\section*{Displacement charge and capacitance of the matrix sheath}

A planar electrode faces a plasma of uniform ion density $n_0$. Its bias is driven from $0$ to $-V_0$ so fast that the ions stay at rest. When the bias is $-V$ and the sheath thickness is $s$, the differential capacitance per area, the current density and the total displacement charge per area are
\begin{equation}
C=\frac{\varepsilon_0}{s},\qquad
J=\frac{\varepsilon_0}{s}\,\frac{dV}{dt},\qquad
Q_0=\sqrt{2\varepsilon_0 e n_0V_0}=e n_0 s_0 ,
\label{eq:result}
\end{equation}
where $s_0$ is the thickness at $V=V_0$. The comments below take this statement phrase by phrase.

\paragraph{1. ``Bias'', ``charge'', ``current'': the signs.}
The coordinate $x$ runs from the electrode surface, $x=0$, into the plasma. The plasma potential is zero and the electrode potential is $-V$ with $V\ge 0$. The field points toward the electrode, so its $x$ component is written $-E$ with $E\ge 0$. The current density $J$ is positive when conventional current flows toward the electrode. The electrode face carries the negative charge $-Q$ per area, so $Q$ is a magnitude. All ions are singly charged, and $e$ is the positive elementary charge.

\paragraph{2. ``Matrix sheath'': the picture behind the name.}
The bias pushes the electrons out of the layer $0<x<s$ and leaves the ions there as a fixed matrix of charge density $en_0$. For $x>s$ the electron density equals $n_0$ and the field is zero. The edge between the two regions is sharp and carries no surface charge, so the field is continuous there and $E(s)=0$. The expelled electrons leave the plasma at a distant grounded wall. Before the rise, $V=0$ and $s=0$.

\paragraph{3. First derivation: freeze the time and use Gauss's law.}
At a fixed instant, Gauss's law for the $x$ component $-E$ reads
\begin{equation}
-\frac{dE}{dx}=\frac{e n_0}{\varepsilon_0},\qquad 0<x<s .
\end{equation}
Integration from $x$ to $s$ with $E(s)=0$ gives
\begin{equation}
E(x)=\frac{e n_0}{\varepsilon_0}\,(s-x).
\label{eq:field}
\end{equation}
The potential difference between plasma and electrode is the integral of this field:
\begin{equation}
V=\int_0^s E\,dx=\frac{e n_0 s^2}{2\varepsilon_0},
\qquad
s=\sqrt{\frac{2\varepsilon_0V}{e n_0}} .
\label{eq:thickness}
\end{equation}
There is no field inside the metal. A flat Gaussian box around the electrode face therefore gives the magnitude of the face charge,
\begin{equation}
Q=\varepsilon_0E(0)=e n_0 s=\sqrt{2\varepsilon_0 e n_0V}.
\label{eq:charge}
\end{equation}
The face charge balances the ion charge in the sheath, as it must when the field vanishes on both far sides.

The differential capacitance is the slope of $Q(V)$. Both $Q$ and $V$ are known as functions of $s$, so
\begin{equation}
C=\frac{dQ}{dV}=\frac{dQ/ds}{dV/ds}
=\frac{e n_0}{e n_0 s/\varepsilon_0}=\frac{\varepsilon_0}{s}.
\end{equation}
Ions at rest do not reach the electrode, and the sheath holds no electrons. No particle therefore lands on the face, and its charge changes through the external circuit alone. Charge conservation then gives
\begin{equation}
J=\frac{dQ}{dt}=C\,\frac{dV}{dt}=\frac{\varepsilon_0}{s}\,\frac{dV}{dt}.
\end{equation}
The charge passed between $V=0$ and $V=V_0$ is $Q(V_0)-Q(0)$. Since $Q(0)=0$, equation \eqref{eq:charge} gives $Q_0=\sqrt{2\varepsilon_0en_0V_0}=en_0s_0$.

\paragraph{4. Second derivation: follow the current and leave Gauss's law aside.}
The divergence of the Amp\`ere--Maxwell law states that the sum of particle current and displacement current has no divergence. In one dimension this sum is the same at every $x$, and it equals $J(t)$.

Inside the sheath no particle moves, so the displacement term carries all of the current:
\begin{equation}
\varepsilon_0\,\frac{\partial E}{\partial t}=J(t),\qquad 0<x<s(t).
\label{eq:disp}
\end{equation}
The voltage is an integral with a moving upper limit. Leibniz's rule gives
\begin{equation}
\frac{dV}{dt}=\frac{d}{dt}\int_0^{s(t)}E\,dx
=E(s,t)\,\frac{ds}{dt}+\int_0^{s}\frac{\partial E}{\partial t}\,dx
=0+\frac{sJ}{\varepsilon_0}.
\label{eq:leibniz}
\end{equation}
The first term vanishes because the field is zero at the edge. Solving for the current gives $J=(\varepsilon_0/s)\,dV/dt$, and the factor in front of $dV/dt$ is the differential capacitance. Neither the shape of the field nor the value of $n_0$ has entered so far.

In the plasma the field stays zero, so there is no displacement current and the electrons carry $J$. The edge moves with the electrons next to it, whose velocity is therefore $ds/dt$. Negative charges that move away from the electrode make a conventional current toward it:
\begin{equation}
J=e n_0\,\frac{ds}{dt}.
\label{eq:electrons}
\end{equation}
Equating the two expressions for $J$ gives
\begin{equation}
e n_0\,s\,\frac{ds}{dt}=\varepsilon_0\,\frac{dV}{dt}
\quad\Longrightarrow\quad
\frac{e n_0s^2}{2}=\varepsilon_0V ,
\end{equation}
where the constant of integration is zero because $s=0$ at $V=0$. The total charge is the time integral of \eqref{eq:electrons}:
\begin{equation}
Q_0=\int J\,dt=e n_0\int_0^{s_0}ds=e n_0s_0=\sqrt{2\varepsilon_0 e n_0V_0}.
\end{equation}

\paragraph{5. What each route assumes.}
Both routes take a planar geometry, ions at rest, a sheath without electrons and a field that vanishes at a sharp edge. They use these premises differently.

The first route needs Gauss's law and the ion density at one instant. It gives $Q$ as a function of the present voltage, so the capacitance does not depend on how that voltage was reached. Time enters in its last step, through charge conservation on the electrode face.

The second route needs the conservation of total current at all instants of the rise. It also needs a plasma that stays free of field while the edge moves, electrons that move with the edge, and a known starting state. In return, it gives the capacitance before the density is specified.

This last point shows what uniform density is needed for. Let the frozen ion density be a positive function $n(x)$. Equations \eqref{eq:disp} and \eqref{eq:leibniz} stand as they are, so $C=\varepsilon_0/s$ remains. The charge and voltage become
\begin{equation}
Q=e\int_0^s n(x)\,dx,\qquad
V=\frac{e}{\varepsilon_0}\int_0^s x\,n(x)\,dx ,
\label{eq:profile}
\end{equation}
and the ratio of their derivatives with respect to $s$ is again $\varepsilon_0/s$. Uniformity is what turns \eqref{eq:profile} into the square-root law for $Q_0$.

\paragraph{6. ``Differential'': where a factor of two hides.}
Dividing the charge by the voltage, instead of taking the slope, gives
\begin{equation}
\frac{Q}{V}=\frac{e n_0 s}{e n_0s^2/(2\varepsilon_0)}=\frac{2\varepsilon_0}{s}=2C .
\end{equation}
The two ratios refer to charges at different depths. The whole ion charge has its centroid at $s/2$, so it acts like a capacitor plate at that distance from the electrode. A small increment of charge is uncovered at the edge, at distance $s$, and acts like a plate there. The current follows the increment, so $\varepsilon_0/s$ is the factor that multiplies $dV/dt$. Since $C$ falls as the sheath grows, $C(V_0)V_0$ is $Q_0/2$ and not $Q_0$.

The tangent to the charge curve at full voltage is half as steep as the chord from the origin, and it meets the charge axis at $Q_0/2$. Plotted is $Q/Q_0$ against $V/V_0$ at fixed $n_0$; in these scaled variables the curves are the same for every density and every full voltage.

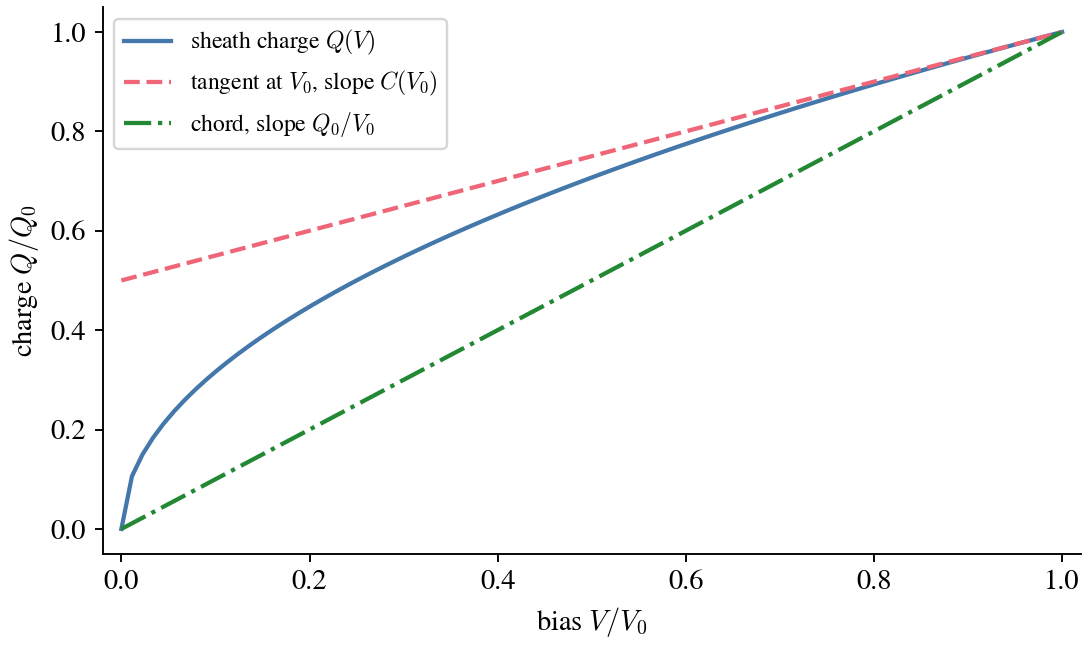

\paragraph{7. ``Total'': the charge does not depend on the waveform.}
The charge follows from the end states, while the current depends on the path between them. Let the rise last a time $t_r$. For a linear ramp, $V=V_0t/t_r$, the thickness is $s=s_0\sqrt{t/t_r}$ and
\begin{equation}
J=\frac{\varepsilon_0V_0}{s\,t_r}=\frac{Q_0}{2t_r}\sqrt{\frac{t_r}{t}} .
\label{eq:linear}
\end{equation}
This current grows without bound as $t\to0$, because the model sheath starts with zero thickness. Its integral from $0$ to $t_r$ is nevertheless finite and equals $Q_0$.

For a parabolic ramp, $V=V_0(t/t_r)^2$, the edge moves at the constant speed $s_0/t_r$. The current is then constant, $J=Q_0/t_r$, and its integral is again $Q_0$.

If the rise starts from a matrix sheath of thickness $s_1$ instead of zero, the same integration gives $en_0(s_0-s_1)$.

\paragraph{8. ``Stored energy'': neither half of $CV^2$ nor half of $QV$.}
The source delivers the power $VJ$ per area. With $V=Q^2/(2\varepsilon_0en_0)$ from \eqref{eq:charge}, the work done during the rise is
\begin{equation}
W=\int_0^{Q_0}V\,dQ=\frac{Q_0^3}{6\varepsilon_0 e n_0}=\frac{Q_0V_0}{3}.
\end{equation}
The field \eqref{eq:field} stores
\begin{equation}
\int_0^{s_0}\frac{\varepsilon_0E^2}{2}\,dx=\frac{e^2n_0^2s_0^3}{6\varepsilon_0}=\frac{Q_0V_0}{3},
\end{equation}
so the energy balance closes. The expression $\tfrac12C(V_0)V_0^2$ would give $Q_0V_0/4$, and $\tfrac12Q_0V_0$ would also be wrong. Both belong to a capacitor whose capacitance stays constant.

\paragraph{9. ``So fast'': a check for an arsine plasma.}
Take a model $\mathrm{AsH_3}$ plasma with $n_0=$ 10¹⁷ m$^{-3}$ and a pulse of 500 V. The model has a single ion species, $\mathrm{AsH_3^+}$, of mass $M=$ 78 amu, and an assumed rise time $t_r=$ 5 ns. While $V$ rises monotonically to $V_0$, the field nowhere exceeds $en_0s_0/\varepsilon_0$. A test ion that starts from rest in the matrix field therefore moves by at most
\begin{equation}
\Delta x_{\max}=\frac12\,\omega_{pi}^2t_r^2\,s_0,
\qquad
\omega_{pi}^2=\frac{e^2n_0}{\varepsilon_0M}.
\end{equation}
For the model values this bound is 2.80 percent of $s_0$. It grows as the square of the rise time, so a rise twice as long allows four times the displacement.

\paragraph{10. The values for this pulse.}
Equations \eqref{eq:thickness} and \eqref{eq:result} give the following results for the model plasma.

\begin{center}
\begin{tabular}{ll}
Sheath thickness $s_0$ & 0.743 mm\\
Capacitance at full voltage $\varepsilon_0/s_0$ & 1.19 × 10⁻⁸ F\,m$^{-2}$\\
Displacement charge $Q_0$ & 1.19 × 10⁻⁵ C\,m$^{-2}$\\
Mean current density $Q_0/t_r$ & 2380 A\,m$^{-2}$\\
Field energy $Q_0V_0/3$ & 0.00199 J\,m$^{-2}$
\end{tabular}
\end{center}

The mean current density depends on the assumed rise time. The other four entries do not.

\paragraph{11. ``Displacement'': what a dose monitor counts.}
Suppose that a monitor integrates the electrode current over the rise and divides by $e$, as if each elementary charge were an implanted ion. It then registers
\begin{equation}
\frac{Q_0}{e}=n_0s_0
\end{equation}
ions per area, which is 7.43 × 10⁹ cm$^{-2}$ for this pulse. In the model no ion has yet reached the electrode, so the whole reading is spurious. It equals the number of ions per area that the rise has uncovered, because each expelled electron leaves one ion behind.

The spurious part cancels over a complete pulse under a simple condition. Between times $t_1$ and $t_2$ the displacement current at the electrode surface passes the charge
\begin{equation}
\int_{t_1}^{t_2}\varepsilon_0\,\frac{\partial E(0,t)}{\partial t}\,dt
=\varepsilon_0\left[E(0,t_2)-E(0,t_1)\right].
\end{equation}
If the surface field is zero before the pulse and zero again at the end of the integration, the result is zero. This step does not use ions at rest, so it also covers the part of the pulse in which ions move. An integral that stops at full voltage lacks the return contribution. At the end of the fast rise it therefore contains the full $Q_0$.